# Oral examination: how far off is the ratio itself?

A charged grain boundary repels the mobile carriers and leaves a depleted layer on each side. In the depletion approximation, the mean resistivity $\rho_{gb}$ of these layers, relative to the bulk value $\rho_b$, is an integral that depends only on $x$, the barrier height divided by $kT$. For high barriers it can be expanded:

$$\frac{\rho_{gb}}{\rho_b}\simeq\frac{e^x}{2x}\left(1+\frac{1}{2x}+\frac{3}{4x^2}+\dots\right)$$

The figure compares the series, cut off at different powers, with the integral. The errors are therefore those of the series within this model, not of the model against a real boundary.

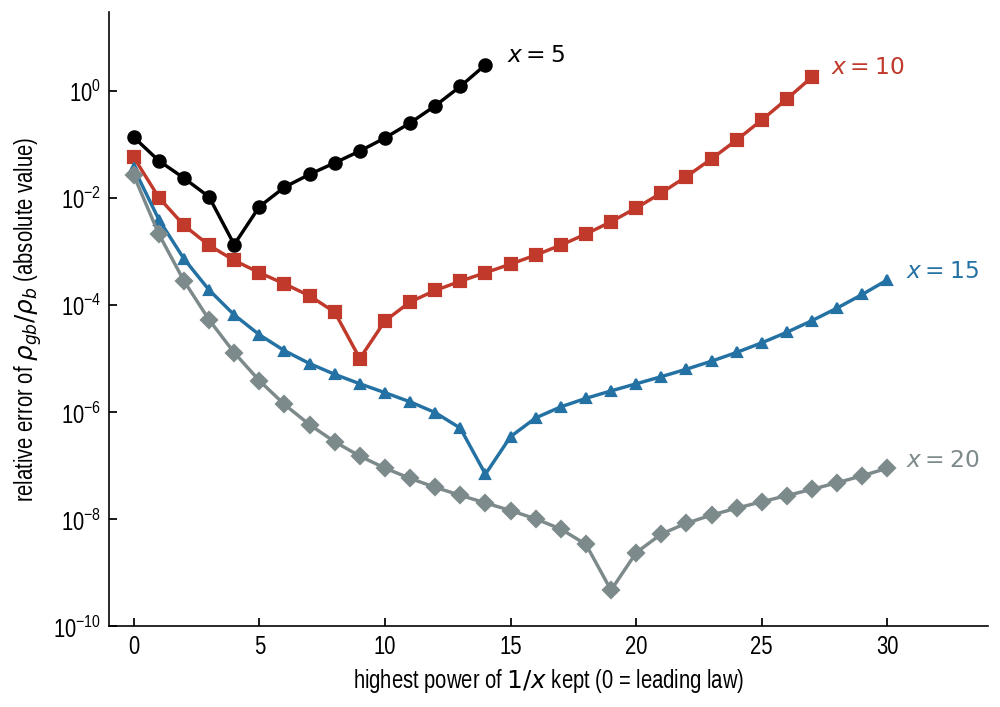

**Examiner:** Follow the red curve. Why does it turn upward?

**Student:** Every term is positive. The sum starts below the integral, climbs past it, and from then on each further term carries it farther away. The plot shows the absolute value, so the passage appears as a sharp dip.

**Examiner:** Stop at the lowest red marker. The ratio there is about 1170. By how much is it wrong, as a plain number?

**Student:** The marker sits at $10^{-5}$, so by about 0.01.

**Examiner:** And at $x=20$, where the ratio is $1.2\times10^7$?

**Student:** The ratio is ten thousand times larger, so the error should be too. About 100.

**Examiner:** That uses the red marker's relative error. Find the lowest grey one.

**Student:** It lies more than four decades below the red one, while the ratio has grown by only about four. So the error has shrunk. Multiplying the grey reading by the ratio gives roughly 0.006.

**Examiner:** A ratio of twelve million, known to better than a hundredth. Is that an accident of these two curves?

**Student:** I'd compare the lowest markers of all four. Each sits at power $x-1$. From each curve to the next, $x$ grows by 5 and the minimum drops by a factor of roughly 150, which is close to $e^5$. So for whole-number $x$ the best relative error falls like $e^{-x}$. Stirling's formula agrees: the smallest term of the series is about $\sqrt2\,e^{-x}$.

**Examiner:** Why whole numbers?

**Student:** The sum climbs in steps, one per power. For whole $x$, the last step before the passage stops at nearly the same fraction of a step below the integral. For an $x$ in between, that fraction is different.

**Examiner:** What does that do to the error of the ratio itself?

**Student:** For whole $x$, the $e^{-x}$ cancels the $e^x in front of the series. Only the $1/(2x)$ remains, so from $x=10$ to $x=20$ the error halves.

**Examiner:** Then give me $x=25$, which isn't drawn. Where do you stop, and how far off are you?

**Student:** That is a whole number too, so I stop at power 24. The error is $0.006\times20/25\approx0.005$, in a ratio of about $1.5\times10^9$.